Dear colleague,

The curvature of a minimum-energy path at its saddle point is fixed by the second and third derivatives of the potential there. I derive it first and then follow it, and the curvature along the rest of the path, through the limits of a double well coupled to one vibration, so that you can see what a change of mass or coupling does.

\paragraph{The path and its curvature.}
Use mass-weighted Cartesian coordinates and a smooth potential $V$ with gradient $g$ and Hessian $F$. At the saddle let $F$ have one negative eigenvalue $-\omega^2$, all others $\Omega_k^2$ being positive. The path is the unstable manifold of the flow with velocity $-g$, and by the unstable-manifold theorem it is smooth through the saddle. Let $s$ be its arc length, zero at the saddle, and $v$ its unit tangent, so that $v=-g/|g|$ for $s>0$. The curvature vector is $dv/ds$.

On both sides of the saddle $g=V_s v$, where the subscript denotes $d/ds$. One differentiation gives
\begin{equation}
Fv=V_{ss}\,v+V_s\,\frac{dv}{ds}. \label{first}
\end{equation}
Since $v^T dv/ds=0$, we have $V_{ss}=v^TFv$. For $s>0$, where $V_s=-|g|$, it follows that
\begin{equation}
\frac{dv}{ds}=-\frac{Fv-(v^TFv)\,v}{|g|}. \label{curv}
\end{equation}
At the saddle the tangent $v_0$ is the eigenvector with eigenvalue $-\omega^2$, and \eqref{curv} is $0/0$. Differentiate \eqref{first} again and set $s=0$, where $V_s=0$. With $v_1=dv/ds$ and $F_1=dF/ds$, the third-derivative tensor contracted with $v_0$, this gives $F_1v_0+Fv_1=V_{sss}v_0+2V_{ss}v_1$. Projection on $v_0$ yields $V_{sss}=v_0^TF_1v_0$, and we reach the Page--McIver equation
\begin{equation}
\left[2(v_0^TFv_0)\,\mathbf{1}-F\right]v_1=F_1v_0-(v_0^TF_1v_0)\,v_0. \label{pm}
\end{equation}
The matrix on the left has eigenvalues $-\omega^2$ and $-(2\omega^2+\Omega_k^2)$. None vanishes, so $v_1$ is unique.

\paragraph{The model and its two groups.}
As a model of a proton hopping between two oxygen atoms in a gate oxide, take a particle of mass $m$ at displacement $q$ from their midpoint. Let $R$ be the change of the oxygen distance from its saddle value, with reduced mass $M$. The kinetic energy is taken diagonal in $q$ and $R$, and
\begin{equation}
V=E_b\left(\frac{q^4}{d^4}-\frac{2q^2}{d^2}\right)+\frac{k}{2}\left(R-\Delta\,\frac{q^2}{d^2}\right)^2,
\end{equation}
with four assumed positive parameters $E_b$, $d$, $k$ and $\Delta$. The saddle is at the origin, and the minima lie $E_b$ below it at $q=\pm d$, $R=\Delta$. With $x=\sqrt m\,q$, $Q=\sqrt M\,R$ and $a=\sqrt m\,d$,
\begin{equation}
V=-\frac{\omega^2x^2}{2}+\left(\frac{\omega^2}{4a^2}+\frac{c^2}{2\Omega^2}\right)x^4+\frac{\Omega^2Q^2}{2}+c\,x^2Q,
\end{equation}
where $\omega^2=4E_b/(md^2)$, $\Omega^2=k/M$ and $c=-k\Delta/(md^2\sqrt M)$.

Follow the branch $x>0$, and count the curvature $\kappa$ positive when the path turns from the $x$ direction towards the $Q$ direction. At the saddle $v_0=(1,0)$, $F=\mathrm{diag}(-\omega^2,\Omega^2)$ and $F_1v_0=(0,2c)$. Equation \eqref{pm} gives $v_1=(0,\kappa_0)$ with
\begin{equation}
\kappa_0=\frac{2|c|}{\Omega^2+2\omega^2}. \label{k0}
\end{equation}

The parameter $a$ is a mass-weighted length, $\omega$ and $\Omega$ are inverse times, and $ca$ is an inverse time squared. Four parameters with two independent dimensions leave two groups,
\begin{equation}
r=\frac{\Omega^2}{\omega^2}=\frac{kd^2}{4E_b}\,\frac{m}{M},\qquad
\Lambda=\frac{c^2a^2}{\omega^2\Omega^2}=\frac{k\Delta^2}{4E_b}.
\end{equation}
The masses enter through $r$, while $\Lambda$ belongs to the potential. Each limit below is taken in one group with the other held fixed.

Put $X=x/a$, $y=R/\Delta$ and $Y=Q/a=\delta y$, where $\delta=\sqrt{\Lambda/r}$. Then $U=V/(\omega^2a^2)=-X^2/2+X^4/4+\Lambda z^2/2$. Here $z=X^2-y$ is the lag behind the valley floor $y=X^2$, the curve on which $V$ is least at fixed $x$. The descent $\dot X=-U_X$, $\dot Y=-U_Y$ in a fictitious time reads
\begin{equation}
\dot X=XP,\qquad \dot y=rz,\qquad P=1-X^2-2\Lambda z. \label{flow}
\end{equation}
With primes for $d/dX$, the path obeys
\begin{equation}
Xy'\left[1-X^2-2\Lambda(X^2-y)\right]=r\,(X^2-y), \label{path}
\end{equation}
and its curvature is $a\kappa=\delta y''/(1+\delta^2y'^2)^{3/2}$.

\paragraph{The saddle: crossover at $r=2$.}
In these variables \eqref{k0} becomes
\begin{equation}
a\kappa_0=\frac{2\sqrt{r\Lambda}}{r+2}=
\begin{cases}
\sqrt{r\Lambda}\,\left[1-r/2+O(r^2)\right], & r\ll2,\\[2pt]
2\sqrt{\Lambda/r}\,\left[1-2/r+O(r^{-2})\right], & r\gg2.
\end{cases} \label{k0r}
\end{equation}
The valley floor has curvature $2\delta/a$ at the origin, so the path has the fraction $r/(r+2)$ of it. At $r=2$, that is $\Omega=\sqrt2\,\omega$, the fraction is one half. If you vary $M$ alone, $a\kappa_0$ peaks at this same point, with the value $\sqrt{\Lambda/2}$.

If you instead multiply $m$ by a factor $\mu$, leaving the potential unchanged, $r$ and $a^2$ both grow by $\mu$, and
\begin{equation}
\frac{\kappa_0(\mu m)}{\kappa_0(m)}=\frac{r+2}{\mu r+2}. \label{iso}
\end{equation}
This is $1-(\mu-1)r/2+\dots$ for a soft vibration (small $r$) and $\mu^{-1}[1+2(1-\mu^{-1})/r+\dots]$ for a stiff one (large $r$).

To leave the saddle, insert $y=y_2X^2+y_4X^4+\dots$ in \eqref{path}. The orders $X^2$ and $X^4$ give
\begin{equation}
y_2=\frac{r}{r+2},\qquad y_4=\frac{2y_2}{r+4}\left(1+\frac{4\Lambda}{r+2}\right). \label{series}
\end{equation}
The first coefficient reproduces \eqref{k0r}. With the second, $\kappa=\kappa_0[1+KX^2+O(X^4)]$, where
\begin{equation}
K=6\left(\frac{y_4}{y_2}-\delta^2y_2^2\right)=\frac{12}{r+4}+\frac{6\Lambda\,(16+4r-r^2)}{(r+4)(r+2)^2}. \label{K}
\end{equation}
Thus $K<0$, which makes the saddle a local maximum of the curvature, when $\Lambda(r^2-4r-16)>2(r+2)^2$. This requires both $r>2+2\sqrt5$ and $\Lambda>2$. With the inequality reversed, the curvature grows as you leave the saddle.

\paragraph{Stiff vibration, $r\to\infty$.}
The right side of \eqref{path} stays finite if $z$ is of order $1/r$. Setting $y=X^2$ on the left gives $z=2X^2(1-X^2)/r+O(r^{-2})$, and hence, at fixed $X<1$,
\begin{equation}
a\kappa=2\delta\left[1-\frac{2-6(2-\Lambda)X^2}{r}+O(r^{-2})\right].
\end{equation}
The path follows the valley floor, and its curvature is uniform at leading order. The correction changes from rising to falling with $X$ at $\Lambda=2$, in agreement with \eqref{K}.

\paragraph{Soft vibration, $r\to0$.}
Now $X$ moves first, with $y$ near zero, according to $\dot X=X(1-X^2/X_c^2)$, where $X_c=(1+2\Lambda)^{-1/2}$. To first order in $r$, \eqref{path} gives $y=-\tfrac12rX_c^2\ln(1-X^2/X_c^2)$. As $X$ approaches $X_c$, the motion along $X$ slows until the motion along $Y$ competes with it, and the path turns a corner.

Write $v=(\sin\phi,\cos\phi)$ and project \eqref{curv} on the normal $N=(-\cos\phi,\sin\phi)$. Since the scaled gradient has length $\dot Y/\cos\phi$,
\begin{equation}
a\kappa=\frac{\cos\phi}{\dot Y}\left[(U_{XX}-U_{YY})\sin\phi\cos\phi+U_{XY}\cos2\phi\right], \label{plane}
\end{equation}
with $\dot Y=\sqrt{r\Lambda}\,z$ and
\begin{equation}
U_{XX}=3(1+2\Lambda)X^2-1-2\Lambda y,\quad U_{XY}=-2\sqrt{r\Lambda}\,X,\quad U_{YY}=r. \label{hess}
\end{equation}
Put $X=X_c(1-w)$ and $\gamma=\sqrt{r\Lambda}\,X_c$. In the corner $w$ is of order $\gamma$, so $y$ is of order $r\ln r$. Up to terms of that order, $\dot Y/(\gamma X_c)=1-2w$, $U_{XX}=2-6w$ and $U_{XY}=-2\gamma$, while $\tan\phi=\dot X/\dot Y$ gives $w=\tfrac12\gamma\tan\phi$. Then \eqref{plane} becomes
\begin{equation}
a\kappa=\frac{\cos\phi}{\gamma X_c}\left[2\sin\phi\cos\phi+\gamma(\sin^2\phi-2\cos^2\phi)+O(r\ln r)\right].
\end{equation}
The leading term peaks at $\tan\phi=1/\sqrt2$. The shift of the peak affects its height at second order in $\gamma$, so the curvature of the corner is
\begin{equation}
a\kappa_c=\frac{4(1+2\Lambda)}{3\sqrt3\,\sqrt{r\Lambda}}\left[1-\frac{3\sqrt2}{4}\,\gamma+O(r\ln r)\right]. \label{corner}
\end{equation}
The product $a^2\kappa_0\kappa_c$ therefore tends to $4(1+2\Lambda)/(3\sqrt3)$: as the path straightens at the saddle, the corner sharpens in inverse proportion. At fixed $M$ and leading order, $\kappa_0$ is independent of $m$, whereas $\kappa_c\propto1/m$.

\paragraph{Weak coupling, $\Lambda\to0$.}
Expand $y=\eta+\Lambda\eta_1+\dots$ at fixed $X<1$. The lowest order of \eqref{path} is linear, $X(1-X^2)\eta'+r\eta=rX^2$. The integrating factor $[X^2/(1-X^2)]^{r/2}$ gives the solution that is regular at the saddle,
\begin{equation}
\eta=\frac{rX^2}{2}\int_0^1\frac{t^{r/2}\,dt}{1-X^2+X^2t}.
\end{equation}
The next order obeys $X(1-X^2)\eta_1'+r\eta_1=2X(X^2-\eta)\eta'$, whose regular solution begins as $8rX^4/[(r+2)^2(r+4)]$. The curvature is
\begin{equation}
a\kappa=\sqrt{\frac{\Lambda}{r}}\left[\eta''+\Lambda\left(\eta_1''-\frac{3\eta'^2\eta''}{2r}\right)+O(\Lambda^2)\right].
\end{equation}
The correction vanishes at the saddle, where \eqref{k0r} is proportional to $\sqrt\Lambda$ at every coupling. In the path $y(X)$ the coupling first appears in $y_4$, and by \eqref{series} its term equals the uncoupled term there at $\Lambda=(r+2)/4$. This is the crossover between weak and strong coupling for $y(X)$ near the saddle.

\paragraph{Strong coupling, $\Lambda\to\infty$.}
With $\xi=\sqrt\Lambda\,X$ and $\zeta=\Lambda y$, \eqref{path} turns into
\begin{equation}
\xi\,\frac{d\zeta}{d\xi}\left[1-2(\xi^2-\zeta)-\frac{\xi^2}{\Lambda}\right]=r\,(\xi^2-\zeta).
\end{equation}
At fixed $\xi$ the coupling drops out, with a correction of order $1/\Lambda$. The path near the saddle takes a shape set by $r$, and its size is $a/\sqrt\Lambda=\omega\Omega/|c|$ in place of $a$. In $\kappa/\kappa_0=1+(K/\Lambda)\xi^2+\dots$, the second term of \eqref{K} supplies the limit and the first supplies the correction $12\xi^2/[(r+4)\Lambda]$.

\paragraph{The end of the path.}
The path starts with $z>0$ and $P>0$. It cannot leave this region, because \eqref{flow} gives $\dot z=2X^2P>0$ on the boundary $z=0$ and $\dot P=2\Lambda rz>0$ on the boundary $P=0$. Hence $X$ and $y$ both rise up to the minimum at $X=y=1$. There the Hessian \eqref{hess} has trace $2+r+4\Lambda$ and determinant $2r$; call its eigenvalues $\lambda_-<\lambda_+$ and their ratio $\rho=\lambda_+/\lambda_-$. Since $U_{XY}<0$, the stiff eigenvector has negative slope, so the path arrives along the soft one.

Let $\ell$ and $n$ be the scaled displacements along the soft and stiff eigenvectors, and $T=U_{\ell\ell n}$. To leading order $\lambda_-\ell\,dn/d\ell=\lambda_+n+T\ell^2/2$, so that for $\rho\ne2$
\begin{equation}
n=C|\ell|^\rho+\frac{T\ell^2}{2(2\lambda_--\lambda_+)},
\end{equation}
with $C$ fixed by the earlier course of the path. For $\rho>2$, $a|\kappa|$ tends to $|T|/(\lambda_+-2\lambda_-)$, which is \eqref{pm} applied at the minimum. For $\rho<2$ it diverges as $|\ell|^{\rho-2}$ unless $C=0$. From $(1+\rho)^2/\rho=(2+r+4\Lambda)^2/(2r)$, the case $\rho<2$ occupies the window
\begin{equation}
\left|\sqrt r-\tfrac32\right|<\tfrac12\sqrt{1-16\Lambda}.
\end{equation}
It spans $1<r<4$ as $\Lambda\to0$ and closes at $\Lambda=1/16$.

\paragraph{The quantum scale.}
Now let $n$ be the mass-weighted distance from the path along $N$. The line element is $(1-\kappa n)^2ds^2+dn^2$. With the potential expanded to second order in $n$, and where $\omega_\perp^2=N^TFN$ is positive, the reaction-path Hamiltonian is
\begin{equation}
H=\frac{p_s^2}{2(1-\kappa n)^2}+\frac{p_n^2}{2}+V(s)+\frac{\omega_\perp^2n^2}{2}.
\end{equation}
The transverse ground state has root-mean-square width $\sigma=\sqrt{\hbar/(2\omega_\perp)}$, so the curvature enters through $\epsilon=|\kappa|\sigma$. For small $\epsilon$, averaging the expansion of $(1-\kappa n)^{-2}$ term by term gives $1+3\epsilon^2+\dots$. For $\epsilon>1$ the centre of curvature $n=1/\kappa$, where the coordinates are singular, lies within the width $\sigma$.

Planck's constant adds a third group, $\theta=\hbar/(\omega a^2)=\hbar\omega/(4E_b)$. At the saddle $\omega_\perp=\Omega$. At the corner, to leading order in small $r$, $\omega_\perp^2=2\omega^2\cos^2\phi=4\omega^2/3$. Therefore
\begin{equation}
\epsilon_0=\frac{\sqrt{2\theta\Lambda}\;r^{1/4}}{r+2},\qquad
\epsilon_c\simeq\frac{2(1+2\Lambda)}{3^{5/4}}\sqrt{\frac{\theta}{r\Lambda}}. \label{eps}
\end{equation}
The crossover $\epsilon=1$ lies at $\theta=(r+2)^2/(2\Lambda\sqrt r)$ for the saddle and at $\theta\simeq3^{5/2}r\Lambda/[4(1+2\Lambda)^2]$ for the corner. As $r\to0$ the first threshold goes to infinity and the second to zero.

\paragraph{Numbers.}
Assume $E_b=0.5$~eV, $d=0.4$~\AA, $k=100$~N/m and $\Delta=0.2$~\AA; the results belong to this model. Take $M$ as half the oxygen mass of 16~amu, and $m=1.008$~amu for H or 2.014~amu for D. Then $\hbar\Omega=57.1$~meV, $\Lambda=0.125$ and $X_c=0.895$ for both isotopes. In the table, curvatures are in amu$^{-1/2}$\,\AA$^{-1}$, $\kappa_c$ is the two-term value of \eqref{corner}, and $\epsilon_c$ is the leading term in \eqref{eps}.

\begin{center}
\begin{tabular}{lcc}
\hline
 & H & D\\
\hline
$\hbar\omega$ (meV) & 228 & 161\\
$r$ & 0.0629 & 0.126\\
$\gamma$ & 0.0793 & 0.112\\
$\theta$ & 0.114 & 0.0805\\
$\kappa_0$ & 0.214 & 0.208\\
$K$ & 3.66 & 3.57\\
$\kappa_c$ & 25 & 12\\
$\rho$ & 50.2 & 25.4\\
$\epsilon_0$ & 0.041 & 0.040\\
$\epsilon_c$ & 2.4 & 1.4\\
\hline
\end{tabular}
\end{center}

Both isotopes lie on the soft side of $r=2$; to reach that crossover with H you would need $M=0.252$~amu. The coupling is below the crossover $(r+2)/4$ for $y(X)$ but above $1/16$, so the curvature stays finite at the minimum. If you took the valley floor for the path, you would overestimate the saddle curvature for H by a factor of 32.8. By \eqref{iso}, deuteration multiplies $\kappa_0$ by 0.970, while it multiplies the two-term $\kappa_c$ by 0.48. At the saddle the curvature changes the averaged kinetic factor for H by $3\epsilon_0^2=0.50$\,\%. At the corner the leading-order $\epsilon_c$ exceeds one for both isotopes, which places the centre of curvature within the zero-point width of the transverse vibration.

The exact saddle curvature $a\kappa_0$ of \eqref{k0r} is compared here with its soft limit $\sqrt{r\Lambda}$ and with the valley-floor value $2\sqrt{\Lambda/r}$, as $r$ varies at fixed $\Lambda=0.125$. The two limits cross at $r=2$, where the exact curve peaks at half their common value. You can see that H (left point) and D (right point) lie close to the soft limit and far below the valley-floor value, which the exact curve approaches only for a stiff vibration.

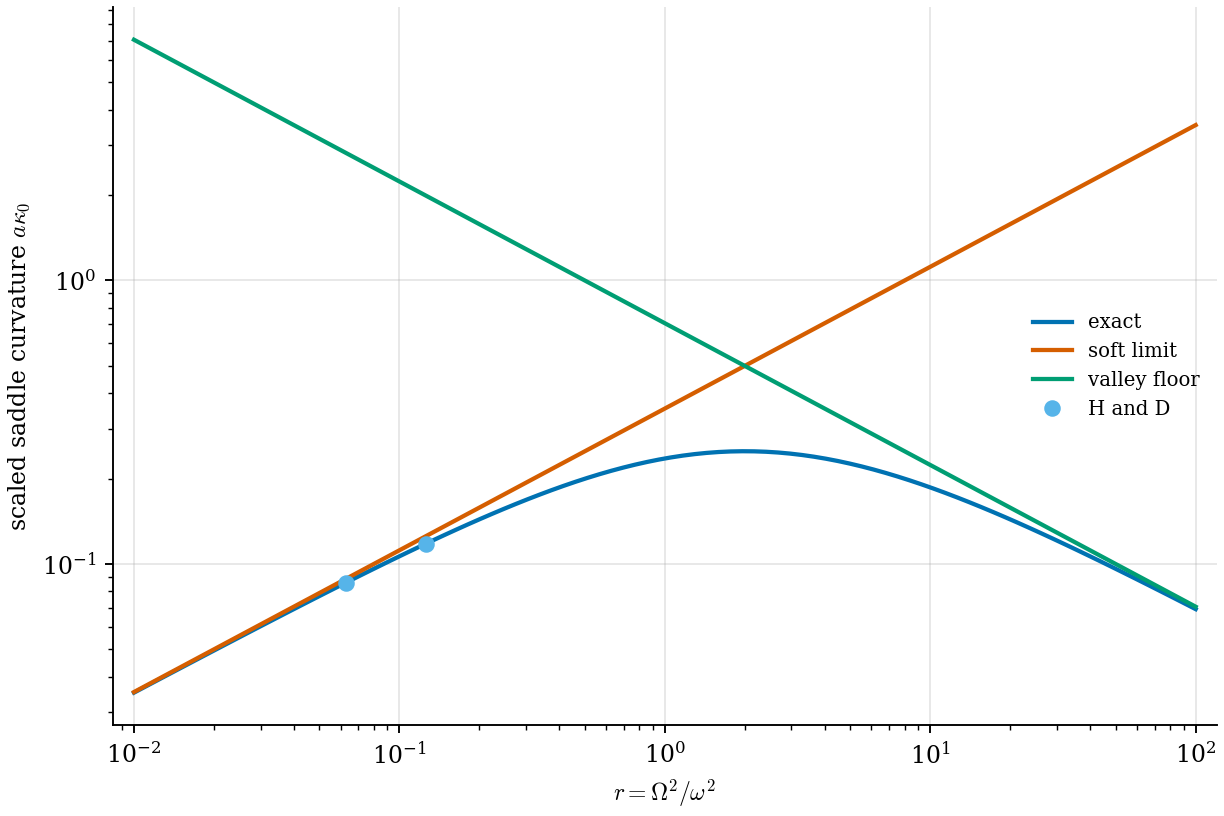

